Magic-mirror intensity law for wafer topography

A polished wafer with gentle hollows and bumps turns a uniform beam into a pattern of bright and dark patches on a distant screen. For a surface height h(x, y) and a screen at distance L, the intensity is

I(U(u)) = I₀ / det(1 − 2L H(u)).

Here u = (x, y) is the point of the wafer where a ray is reflected, U(u) is the point of the screen where it lands, and H is the matrix of second derivatives of h. The law is derived below from ray optics, applied to a round dimple, and compared on the axis with wave optics.

1. Premises and conventions

Geometry. The reference plane of the wafer is z = 0 and the surface is z = h(u), with h counted positive towards the screen. The screen is the plane z = L. A hollow seen from the screen is a concave mirror. At its bottom h has a minimum, so H has no negative eigenvalue there.

Notation. The slope vector is g = ∇h. The matrix H has the entries ∂²h/∂x², ∂²h/∂x∂y and ∂²h/∂y², and 1 stands for the 2 × 2 unit matrix where a matrix is meant. Vectors in space are written (lateral part, z part).

Light. The incident beam is collimated and uniform. All its rays have the direction D = (τ, −1), where the constant lateral vector τ describes a small tilt from the normal. The beam reaches the wafer unobstructed, and I counts reflected light alone, as power per unit area of the screen.

Reflection. Light is reflected specularly at the front surface, with the same reflectance R at every point. No light is lost between wafer and screen.

Ray optics. Power travels along straight rays.

Gentle slopes and a distant screen. These words are given a definite meaning by a small number ε:

h = ε f,  τ = ε t,  L = ℓ/ε.

The function f, its first and second derivatives, t and ℓ stay fixed while ε goes to zero. Slopes and tilt then shrink as ε, while the product L H = ℓ ∇∇f stays finite. The law is the leading term in this limit.

No crossing. The illuminated part of the wafer is convex, and every eigenvalue κ of H in it satisfies 2Lκ < 1. Section 5 shows that rays then do not cross before the screen.

2. Direction of the reflected ray

The surface is the level set z − h(u) = 0. The gradient of z − h(u) is normal to it:

N = (−g, 1),  |N|² = 1 + |g|².

Specular reflection reverses the component of D along N and keeps the rest. The reflected direction is therefore

D′ = D − 2 (D·N) N / |N|².

The scalar product is D·N = −τ·g − 1. With the abbreviation

c = (1 + τ·g) / (1 + |g|²)

the reflected direction becomes D′ = D + 2cN, or in components

D′ = (τ − 2c g, 2c − 1).

At normal incidence on a flat surface τ = 0, g = 0 and c = 1. This gives D′ = (0, 1), a ray that goes straight back.

3. Where the ray lands

The ray starts at height h(u) and has to climb L − h(u) to reach the screen. Its lateral shift is this height times the ratio of the lateral part of D′ to its z part:

U = u + (L − h) (τ − 2c g) / (2c − 1).

This is the full ray map. Now insert the scaling of section 1. Both τ·g and |g|² are of order ε², so c = 1 + O(ε²), and

(τ − 2c g) / (2c − 1) = ε (t − 2∇f) + O(ε³).

The height to climb is L − h = ℓ/ε − ε f. Multiplying the two factors gives

U = u + ℓ (t − 2∇f) + O(ε²).

In the original quantities the leading map is

U(u) = u + Lτ − 2L∇h(u).

The tilt moves the whole pattern by the constant vector Lτ. The slope moves each ray by −2L∇h, which is downhill. The factor 2 arises because turning a mirror by a small angle turns the reflected ray by twice that angle.

One reflection per ray. The lateral part of a reflected ray is of order ε compared with its climb. Over a lateral distance b the ray therefore climbs by an amount of order b/ε, while the surface can rise by an amount of order εb. For small enough ε the ray stays above the surface and is not reflected a second time. The same comparison shows that an incident ray meets the surface once.

4. From landing points to intensity

Take a small region of the wafer whose projection on the plane z = 0 has the area dA. The area vector of this piece of surface is N dA. The power that falls on it is

I_in (−D·N) dA / |D| = I_in (1 + τ·g) dA / √(1 + |τ|²) = I_in dA [1 + O(ε²)],

where I_in is the power of the incident beam per unit area normal to the beam. To leading order, each projected area dA thus sends the power R I_in dA to the screen, whatever its slope.

For a flat surface the map is a pure shift and leaves areas unchanged. The flat surface gives the uniform intensity

I₀ = R I_in.

This fixes the meaning of I₀: it is the intensity of the reflected beam on the screen without topography.

For a curved surface, differentiate the leading map. The constant Lτ drops out, and the derivative of ∇h is H. The Jacobian matrix is

J(u) = ∂U/∂u = 1 − 2L H(u).

Let S be any region of the illuminated wafer and U(S) its image on the screen. The power leaving S arrives in U(S), and since rays do not cross, no other ray arrives there. Hence

∫ over U(S) of I dA_U = I₀ ∫ over S of dA.

Change the variable on the left from U to u. For a one-to-one map the area element is dA_U = |det J| dA, so

∫ over S of [ I(U(u)) |det J(u)| − I₀ ] dA = 0.

This holds for every region S, and the bracket is continuous where H is. If the bracket differed from zero at some point, it would keep its sign in a small neighbourhood, and the integral over that neighbourhood would not vanish. The bracket is therefore zero everywhere. The eigenvalues of J are 1 − 2Lκ, all positive by premise, so |det J| = det J. The result is

I(U(u)) = I₀ / det(1 − 2L H(u)).

The determinant is evaluated at the wafer point u, and the intensity is found at the shifted screen point U(u).

5. Why the rays do not cross

Let u₁ and u₂ be two different points of the illuminated region and v = u₂ − u₁. The region is convex, so the straight line between them lies inside it. Integrating J along this line gives

U(u₂) − U(u₁) = ∫₀¹ J(u₁ + m v) v dm.

Take the scalar product with v:

v · [U(u₂) − U(u₁)] = ∫₀¹ v·J v dm.

J is symmetric with positive eigenvalues, so the integrand is positive and the left side cannot vanish. Two different wafer points therefore have different landing points.

The same is true in every plane at a smaller distance L′. For κ ≤ 0 the number 1 − 2L′κ is at least 1. For κ > 0 it is larger than 1 − 2Lκ, which is positive. The rays have thus not met anywhere on their way.

Let κ_max be the largest eigenvalue of H on the illuminated region. If κ_max is positive, the condition reads

L < L_c = 1 / (2κ_max).

As L approaches L_c, one factor of the determinant goes to zero at the point of largest curvature, and the ray intensity there grows without bound. If κ_max is zero or negative, the condition holds for every L.

A positive determinant is not a sufficient test. If both eigenvalues of J are negative, the determinant is positive although both lie beyond their zeros. The condition has to be placed on the eigenvalues.

6. Reading the law

Principal curvatures. Let κ₁ and κ₂ be the eigenvalues of H. For gentle slopes they are the principal curvatures of the surface to leading order. Then

I/I₀ = 1 / [(1 − 2Lκ₁)(1 − 2Lκ₂)].

Each factor is the stretching of the beam along one principal direction. A straight groove has κ₂ = 0 and changes the intensity through one factor.

Spherical mirror. For h = |u|²/(2R_c) both curvatures are 1/R_c, and I/I₀ = 1/(1 − 2L/R_c)². The intensity diverges at L = R_c/2, the focal length of a concave mirror of radius R_c. This confirms the sign and the factor 2.

Weak contrast. Writing out the 2 × 2 determinant gives

det(1 − 2L H) = 1 − 2L ∇²h + 4L² det H,

because the trace of H is ∇²h. Expanding the reciprocal in powers of L gives

I/I₀ = 1 + 2L ∇²h + O(L²).

To first order the contrast is proportional to L and to the Laplacian of the height. A constant height or a uniform slope leaves no trace in it.

7. A round dimple

Take as a model a dimple of depth d and full width 2a between its edges:

h = −d (1 − s)³ for s ≤ 1,  h = 0 for s > 1,  with s = r²/a² and r = |u|.

The function and its first and second derivatives are continuous at the edge s = 1, so the derivation applies there too.

For a height that depends on r alone, ∇h = (h′/r) u, where the prime means d/dr. Differentiating once more shows that H has the eigenvalue h″ along the radius and h′/r across it. For the dimple

h′/r = κ₀ (1 − s)²,
h″ = κ₀ (1 − s)(1 − 5s),
κ₀ = 6d/a².

Both eigenvalues equal κ₀ at the centre. Elsewhere in the dimple they do not exceed it: (1 − s)² ≤ 1, and (1 − s)(1 − 5s) = 1 − s(6 − 5s) ≤ 1 for s between 0 and 1. So κ_max = κ₀. Define

p = 2Lκ₀ = 12Ld/a².

The no-crossing condition is p < 1. At normal incidence the light from radius r lands at radius

ρ = r [1 − p(1 − s)²]

and has the intensity

I/I₀ = 1/Q(s),  Q(s) = [1 − p(1 − s)(1 − 5s)] [1 − p(1 − s)²].

Bright centre. Both factors of Q are at least 1 − p, and both reach this value at s = 0. The centre is therefore the brightest point, with

I_centre/I₀ = 1/(1 − p)².

Dark ring. Both factors are positive and strictly concave in s, so ln Q is strictly concave and Q has one maximum. Up to s = 3/5 both factors increase. At s = 1 the slope is dQ/ds = −4p, which is negative. The maximum of Q, which is the minimum of the intensity, lies between s = 3/5 and s = 1.

Balance. The edge r = a lands at ρ = a, so the light of the dimple fills a disc of the same size on the screen. The mean intensity over this disc is I₀. The ring gives up the power that the centre gains.

Bump. A bump of the same shape has −h in place of h, which replaces p by −p. Its centre has I/I₀ = 1/(1 + p)² and is dark. The largest positive curvature of the bump is (4/5)κ₀, at s = 3/5, so its rays first cross at a distance 5/4 times that of the dimple.

8. The centre of the dimple in wave optics

The premise of ray optics can be examined on the axis. Replace it by scalar Fresnel propagation at normal incidence, with the time factor exp(−iωt) and the wavenumber k = 2π/λ.

Light reflected at height h travels 2h less than light reflected at z = 0. The reflected field in the reference plane is thus proportional to exp(−2ikh). The Fresnel integral for a point on the axis, divided by the phase factor exp(ikL), gives the amplitude relative to a flat wafer:

E = (k/(iL)) ∫₀^∞ exp(−2ikh) exp(ikr²/(2L)) r dr.

Substitute s = r²/a², so that r dr = a² ds/2, and define β = ka²/(2L) and φ = 2kd:

E = −iβ ∫₀^∞ exp(iθ(s)) ds,
θ = βs + φ(1 − s)³ for s ≤ 1,  θ = βs for s > 1.

The integral is understood with a damping factor exp(−ηs), where η goes to zero from above. The upper end then contributes nothing, and a flat wafer gives E = 1.

Since 3φ/β = 12Ld/a² = p, the derivative of the phase inside the dimple is

dθ/ds = β [1 − p(1 − s)²] ≥ β(1 − p) > 0.

There is no stationary point, and integration by parts gives

∫₀^∞ exp(iθ) ds = i exp(iφ) / [β(1 − p)] + remainder.

The remainder is the integral of exp(iθ) θ″/(iθ′²), where primes on θ mean d/ds. At fixed shape and distance, β and φ are proportional to k, so θ″/θ′² falls as 1/k. A second integration by parts supplies another factor 1/k. After multiplication by β the remainder contributes a term of order 1/k to E. For short wavelengths

|E|² → 1/(1 − p)²,

which is the ray result for the centre.

For a finite wavelength, separate the flat-wafer part to obtain an integral over the dimple alone:

E = 1 − iβ ∫₀¹ [exp(iφ(1 − s)³) − 1] exp(iβs) ds.

9. Numerical illustration: a shallow dimple on gallium arsenide

The dimple on a gallium arsenide wafer is 50 nm deep and 3 mm wide. The profile of section 7 is assumed, with a = 1.50 mm. The screen distance is an assumed 0.5 m, and the incidence is normal. The material enters through the uniform reflectance R, which cancels in I/I₀, so no optical constant is needed.

Curvature. At the centre κ₀ = 6d/a² = 0.133 m⁻¹, which corresponds to a radius of curvature of 7.50 m.

Crossing distance. L_c = 1/(2κ₀) = 3.75 m. The screen is nearer than this, so the law applies.

Strength. p = 2Lκ₀ = 0.133.

Centre. I/I₀ = 1/(1 − p)² = 1.33. The dimple appears as a bright spot.

Dark ring. The maximum of Q lies at s = 0.673, which is the wafer radius r = 1.23 mm. This light lands at ρ = 1.21 mm with I/I₀ = 0.920.

Gentle slopes. The full ray map of section 3, evaluated for the same ring, changes this intensity by a relative amount below 10⁻⁶.

Ray optics. For an assumed wavelength of 650 nm, the integral at the end of section 8 gives |E|² = 1.327 at the centre, against 1.331 from the ray law. The two differ by 0.34 percent.

The screen distance L is varied in the plot of the central intensity, with the depth of 50 nm, the width of 3 mm and the wavelength of 650 nm held fixed. The ray law and the wave integral nearly coincide for a near screen. Farther out the ray law rises well above the wave result, although the screen is still nearer than L_c.

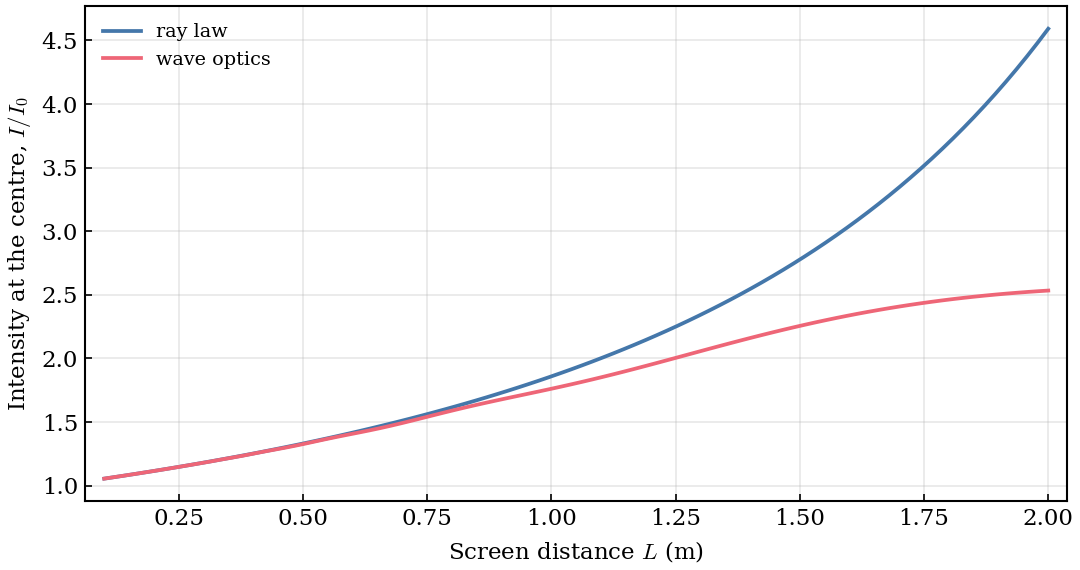

With these assumptions, a hollow 50 nm deep raises the intensity at its centre by 33.1 percent and lowers it in the surrounding ring by 8.04 percent.